Reflection amplitude of a finite absorbing multilayer

1. The amplitude and its symbols

The statement. A periodic stack of thickness L, with complex detuning s and complex coupling κ, has the coupled-wave reflection amplitude

r = iκ sinh(gL)/D,  D = g cosh(gL) − i s sinh(gL),  g² = κ² − s².  (1)

Which wave equation. Light of vacuum wavelength λ and wave number k = 2π/λ falls at normal incidence on a linear, isotropic, nonmagnetic stack filling 0 < z < L. The time factor is exp(−iωt), so exp(ikz) travels into the stack and absorption means Im ε > 0. The relative permittivity ε(z) is piecewise continuous with period d, and L = Nd with N a whole number. The cell is mirror symmetric, ε(d − z) = ε(z). We take Im ε ≥ 0 throughout and Im ε > 0 on some interval of the cell. The electric field obeys E″ + k²εE = 0, with E and E′ continuous.

Which carrier wave. The wave number q = π/d belongs to the first Bragg order. In terms of it the wave equation reads

E″ + q²E = −2q v E,  v(z) = [k²ε(z) − q²]/(2q).  (2)

Both half-spaces outside the stack are filled with a lossless reference medium of wave number q, in which v = 0. The amplitude r is defined by E = exp(iqz) + r exp(−iqz) for z < 0, with no wave returning from z > L. The reflectance is R = |r|².

What s and κ are. With ⟨ ⟩ for the mean over one cell,

s = ⟨v⟩,  κ = ⟨v cos 2qz⟩ = ⟨v exp(±2iqz)⟩.  (3)

The two forms of κ agree because the mirror symmetry removes the sine part. The condition Re s = 0 is Bragg's law with refraction, λ = 2d√(Re⟨ε⟩). Adding and subtracting the definitions gives

s + κ = 2⟨v cos² qz⟩,  s − κ = 2⟨v sin² qz⟩,  (4)

so in an absorbing stack both s + κ and s − κ have positive imaginary parts.

What is small. The strength of one cell is η = d max|v|. The weak-cell limit replaces v by v/m and N by mN at fixed d and lets m grow. Then η tends to zero while Nη, sL and κL stay fixed. Every O(η) below refers to this limit.

Where the energy goes. The wave equation implies

d/dz Im(E*E′) = −k² Im ε |E|²,  (5)

where the star denotes the complex conjugate. For forward and backward waves of amplitudes A and B in the reference medium, the flux Im(E*E′) equals q(|A|² − |B|²). It decreases across each cell, so a stack of one or more cells reflects with an amplitude of modulus below 1.

Which root g is. Expression (1) is even in g, so the root is a matter of convention. Let σ₊ and σ₋ be the principal square roots of s + κ and s − κ. By (4) both lie in the open first quadrant. We choose g = −iσ₊σ₋, which therefore has Re g > 0. Then g − i s = −i(σ₊ + σ₋)²/2, and we may define

r∞ = iκ/(g − i s) = (σ₋ − σ₊)/(σ₋ + σ₊).  (6)

The angle between σ₊ and σ₋ is less than π/2, hence |r∞| < 1.

Why D cannot vanish. Put w = exp(−2gL), so that |w| < 1. The identity (g − i s)(g + i s) = κ² gives r∞² = −(g + i s)/(g − i s). Writing the hyperbolic functions as exponentials turns (1) into

D = ½(g − i s) exp(gL)(1 − r∞²w),  r = r∞(1 − w)/(1 − r∞²w).  (7)

No factor of D is zero. As L grows, w tends to zero, so r∞ is the semi-infinite amplitude.

2. First derivation: averaged equations for two envelopes

No second derivative has to be dropped. Define two functions A(z) and B(z) by the two conditions

E = A exp(iqz) + B exp(−iqz),  E′ = iq[A exp(iqz) − B exp(−iqz)].  (8)

They are continuous because E and E′ are. Solving for them gives A = ½[E + E′/(iq)] exp(−iqz) and B = ½[E − E′/(iq)] exp(iqz). Differentiating these and using (2) yields

A′ = iv[A + B exp(−2iqz)],  B′ = −iv[A exp(2iqz) + B].  (9)

This pair is equivalent to the wave equation. Its boundary conditions are A(0) = 1 and B(L) = 0, and the unknown is r = B(0).

Why the oscillating terms may be averaged. Write (9) as Y′ = P(z)Y for the column Y = (A, B). The matrix P has period d. Let M = ⟨P⟩, and let Q(z) be the integral of P − M from 0 to z. Then Q is O(η) and vanishes at every cell boundary, the two faces included. For small η the matrix 1 + Q is invertible, and the substitution Y = (1 + Q)W gives

W′ = [M + (1 + Q)⁻¹(PQ − QM)]W.  (10)

The term added to M is of order η²/d, and its norm integrated over L is of order Nη². By Grönwall's inequality it changes the propagator across the stack by O(η) at fixed Nη. Since W = Y on both faces, the stack is described to that order by Y′ = MY. With (3) this is

A′ = i s A + iκB,  B′ = −iκA − i s B.  (11)

Why the second equation contains κ and not κ*. The two off-diagonal means in (9) have conjugate exponentials, but they contain the same complex v. By (3) both equal κ. With these coefficients (11) gives

d(|A|² − |B|²)/dz = −Im(s + κ)|A + B|² − Im(s − κ)|A − B|².

By (8), A + B and i(A − B) are the amplitudes of the standing waves cos qz and sin qz. Each is thus absorbed at the rate set by its own overlap (4) with the lossy material.

Where the hyperbolic functions come from. The matrix M has rows (i s, iκ) and (−iκ, −i s). Its square is κ² − s² = g² times the unit matrix. The even and odd terms of the exponential series therefore sum separately:

exp(ML) = cosh(gL) + M sinh(gL)/g.  (12)

Apply this to the column (1, r) at the front face. The lower component of the result is B(L), so

0 = −iκ sinh(gL)/g + r[cosh(gL) − i s sinh(gL)/g].

The bracket is D/g, which is not zero. Solving for r gives (1), and the O(η) error of the propagator leaves an O(η) error in r.

What the field does inside. The solution of (11) with these boundary values is

A(z) = [g cosh g(L − z) − i s sinh g(L − z)]/D,
B(z) = iκ sinh g(L − z)/D.  (13)

For L → ∞ at fixed z it becomes A = exp(−gz) and B = r∞ exp(−gz). The quantity w is thus the factor that this decaying envelope collects on a round trip to the back face.

3. Second derivation: multiple reflections, one cell at a time

What one cell does. A single cell between reference media reflects with amplitude ρ and transmits with amplitude −τ, both referred to its faces. The minus sign takes out the phase exp(iqd) = −1, so an empty cell has τ = 1. Mirror symmetry makes ρ and τ the same from either side. We have τ ≠ 0, because a solution of (2) that vanishes behind the cell vanishes everywhere, and we take ρ ≠ 0.

Adding a cell. A reference layer of zero thickness between two cells changes no field, so the cells can be treated as separate scatterers. Place one cell in front of a stack of j cells whose amplitude is r_j. The wave is either reflected at once, or it crosses the new cell, makes any number of round trips between cell and stack, and crosses back:

r_(j+1) = ρ + τ²r_j[1 + ρr_j + (ρr_j)² + …] = ρ + τ²r_j/(1 − ρr_j).  (14)

The series converges because |ρr_j| < 1 by (5). The starting value is r_0 = 0.

The fixed points. An amplitude p that (14) leaves unchanged satisfies

ρp² − (1 + ρ² − τ²)p + ρ = 0.

The two roots have product 1; call them p and 1/p. Their sum gives (1 − ρp)(1 − ρ/p) = τ². A number γ can therefore be defined, up to multiples of 2πi, by

exp(γ) = (1 − ρp)/τ,  exp(−γ) = (1 − ρ/p)/τ,
cosh γ = (1 + τ² − ρ²)/(2τ).  (15)

Which fixed point attracts. Consider the field in one cell for which the ratio of backward to forward wave is p on the back face. By (14) the ratio is p on the front face too, and the forward wave is multiplied across the cell by −τ/(1 − ρp) = −exp(−γ). For unit incident amplitude the flux lost in the cell is q(1 − |p|²)[1 − exp(−2 Re γ)], which is positive by (5). Hence |p| ≠ 1, and the root with |p| < 1 has Re γ > 0. From here on p denotes that root.

How the recursion becomes a geometric sequence. Subtracting the fixed-point equation from (14) gives

r_(j+1) − p = τ²(r_j − p)/[(1 − ρr_j)(1 − ρp)],

and the same holds with 1/p in place of p. Divide one equation by the other. The ratio X_j = (r_j − p)/(r_j − 1/p) is then multiplied at each step by (1 − ρ/p)/(1 − ρp) = exp(−2γ). Since X_0 = p², we have X_N = p² exp(−2Nγ), or

r_N = p[1 − exp(−2Nγ)]/[1 − p² exp(−2Nγ)].  (16)

Divide numerator and denominator by p and insert p = [1 − τ exp(γ)]/ρ and 1/p = [1 − τ exp(−γ)]/ρ from (15). The result is

r_N = ρ sinh(Nγ)/[τ sinh γ cosh(Nγ) + (1 − τ cosh γ) sinh(Nγ)].  (17)

No expansion in η has been made so far.

Where s and κ enter. The outgoing Green function of the left side of (2) is exp(iq|z − y|)/(2iq). For a single cell lit from the front, therefore,

E(z) = exp(iqz) + i ∫ exp(iq|z − y|) v(y) E(y) dy,  (18)

with y running from 0 to d. In the maximum norm the integral operator has norm at most η, so iteration converges for η < 1. The first iterate puts exp(iqy) for E(y). Reading off the reflected wave at z = 0 and the transmitted wave at z = d gives

ρ = iκd + O(η²),  τ = 1 + i s d + O(η²),  (19)

and the geometric series of the later iterates bounds each remainder by η²/(1 − η). Thus iκd is the backward scattering amplitude of one cell, and i s d is its forward scattering amplitude.

Taking the limit. From (15) and (19),

cosh γ − 1 = [(1 − τ)² − ρ²]/(2τ) = ½(κ² − s²)d² + O(η³).

The value of γ near zero with positive real part is then γ = gd + O(η²), so Nγ = gL + O(η). Likewise τ sinh γ = gd + O(η²) and 1 − τ cosh γ = −i s d + O(η²). Substitute these in (17) and cancel the common factor d:

r_N = iκ sinh(gL)/[g cosh(gL) − i s sinh(gL)] + O(η).

This is (1), reached without envelopes or averaging.

4. Saturation

How fast the amplitude settles. Subtracting r∞ from (7) gives

r − r∞ = −r∞(1 − r∞²)w/(1 − r∞²w).  (20)

The modulus of the denominator lies between 1 − |r∞|² and 1 + |r∞|². For κ ≠ 0, |r − r∞| is therefore enclosed between two positive constants times |w| = exp(−2L Re g). This exponential falls by a factor e every

N_e = 1/(2d Re g)

periods.

Why the reflectance does not settle twice as fast. Squaring the modulus of (7) leaves a cross term linear in w. With R∞ = |r∞|²,

1 − R/R∞ = 2 Re[(1 − r∞²)w] + O(|w|²).  (21)

The leading term has the envelope 2|1 − r∞²| exp(−N/N_e). It also carries the phase −2L Im g of w, so it changes sign as L grows whenever Im g ≠ 0.

A model of the Mo/Si kind. Each cell holds one bilayer: an absorber of thickness Γd, in the role of molybdenum, centred between two half layers of a spacer, in the role of silicon. The interfaces are sharp and ε = (1 − δ + iβ)². The assumed parameters are δ₁ = 0.075 and β₁ = 0.006 for the absorber, δ₂ = 0.001 and β₂ = 0.002 for the spacer, and Γ = 0.4. All numbers below belong to this model. With v₁ and v₂ the values of v in the two materials, (3) gives

s = Γv₁ + (1 − Γ)v₂,  κ = (v₂ − v₁) sin(πΓ)/π.  (22)

At λ = 13.5 nm the condition Re s = 0 fixes d = 6.96 nm. Then

sd = 0.0114i,
κd = 0.0720 − 0.00359i,
gd = 0.0729 − 0.00355i,

with η = 0.144 and R∞ = 0.7297.

The same cell without expansion. A layer of thickness h and wave number K = √(q² + 2qv) carries the column (E, E′) by the matrix with rows (cos Kh, K⁻¹ sin Kh) and (−K sin Kh, cos Kh). The product C for half spacer, absorber and half spacer has determinant 1 and C₁₁ = C₂₂. Matching (1 + ρ, iq(1 − ρ)) in front to (−τ, −iqτ) behind gives

ρ = −i(qC₁₂ + C₂₁/q)/Δ,  τ = −2/Δ,
Δ = 2C₁₁ − iqC₁₂ + iC₂₁/q.  (23)

With these amplitudes (17) solves (2) for the model. The last two columns of the table refer to (1).

N    R from (1)    R from (17)    |w|    1 − R/R∞ in percent
20    0.6050    0.6001    0.0542    17.1
30    0.6991    0.6939    0.0126    4.19
40    0.7226    0.7174    0.00294    0.974
60    0.7293    0.7242    1.60 × 10⁻⁴    0.0504

What sets the number of bilayers. Here N_e = 6.86, and the envelope in (21) falls to 1 percent at N = 40.1. With κ = 0 and the same s, the exponent would be g = Im s, giving N_e = 43.8. At the Bragg condition of this model Re g lies within 2 percent of Re κ, so the coupling sets the depth that takes part in the reflection.

Why that number depends on wavelength. Keep the period and the assumed indices, and take λ = 13 nm. Now Re sd = 0.123 exceeds Re κd = 0.0776, and N_e rises to 26.6. The stack of 20 bilayers has R = 0.212, which is above the semi-infinite value 0.122 at that wavelength.

The overshoot at 13 nm belongs to a damped oscillation about the semi-infinite value, in which the phase of w makes one turn every 32 bilayers, whereas at 13.5 nm the reflectance rises steadily to R∞. The figure shows R from (1) against N at both wavelengths, for d = 6.96 nm and Γ = 0.4, with the curves drawn continuously through the whole values of N. The unexpanded result (17), added for 13.5 nm, stays close to (1) throughout.

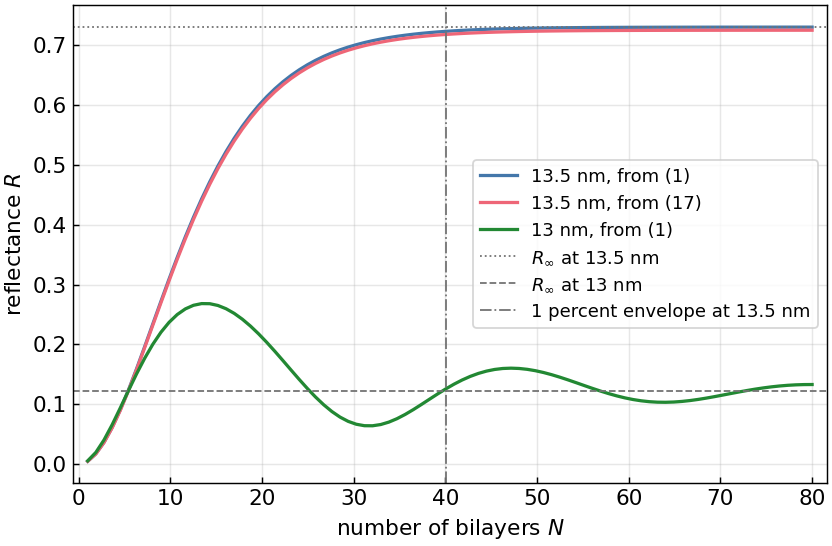

5. What each route assumes

Both routes. They share the linear wave equation (2) for one frequency at normal incidence, flat identical cells, a whole number of periods and the reference medium on both sides. Both reach (1) in the weak-cell limit, which requires small η and puts no upper bound on the fixed value of |κ|L. For the model with N = 20, the amplitudes (1) and (17) differ in the complex plane by 0.0091. Scaling with m = 10 and m = 100 reduces the distance to 8.6 × 10⁻⁴ and 8.6 × 10⁻⁵, in line with an error of order η.

The role of absorption. It secures Re g > 0 through (4). For real s and κ with |s| > |κ| > 0, g is imaginary and |w| = 1, so (1) oscillates with L and has no semi-infinite limit.

The role of the reference medium. If vacuum replaces it in front, continuity of E′/E at z = 0 turns the amplitude r into (f + r)/(1 + f r), with f = (k − q)/(k + q). In the model at 13.5 nm, f = 0.0152, and the reflectance from (17) for 20 bilayers becomes 0.6004.

The first route. It uses small η before solving anything, in the step from (10) to (11), and it uses whole periods to make Q vanish at the back face. The harmonics of v other than those in (3) go into the O(η) remainder. Mirror symmetry serves to make the two couplings equal. For a shifted profile v(z + z₀), the coupling in the equation for A gains the factor exp(2iqz₀) and that in the equation for B gains exp(−2iqz₀). Then g is unchanged and r is multiplied by exp(−2iqz₀). Within (11), a stack that begins with a full absorber or spacer layer therefore has the same reflectance as the symmetric one.

The second route. Up to (17) it assumes identical, symmetric, absorbing cells whose scattered amplitudes add coherently, and it places no limit on their strength. Small η enters afterwards, through (19). At finite η, (16) shows that the approach to the semi-infinite amplitude p goes as exp(−2N Re γ); the model at 13.5 nm has Re γ = 0.07259, against d Re g = 0.07286. A substrate that reflects with an amplitude r_0 of modulus below 1 changes the starting value X_0 and leaves the multiplier exp(−2γ) as it is. For r_0 ≠ p it thus alters the prefactor of the approach, while the exponent keeps its weak-cell limit −2L Re g.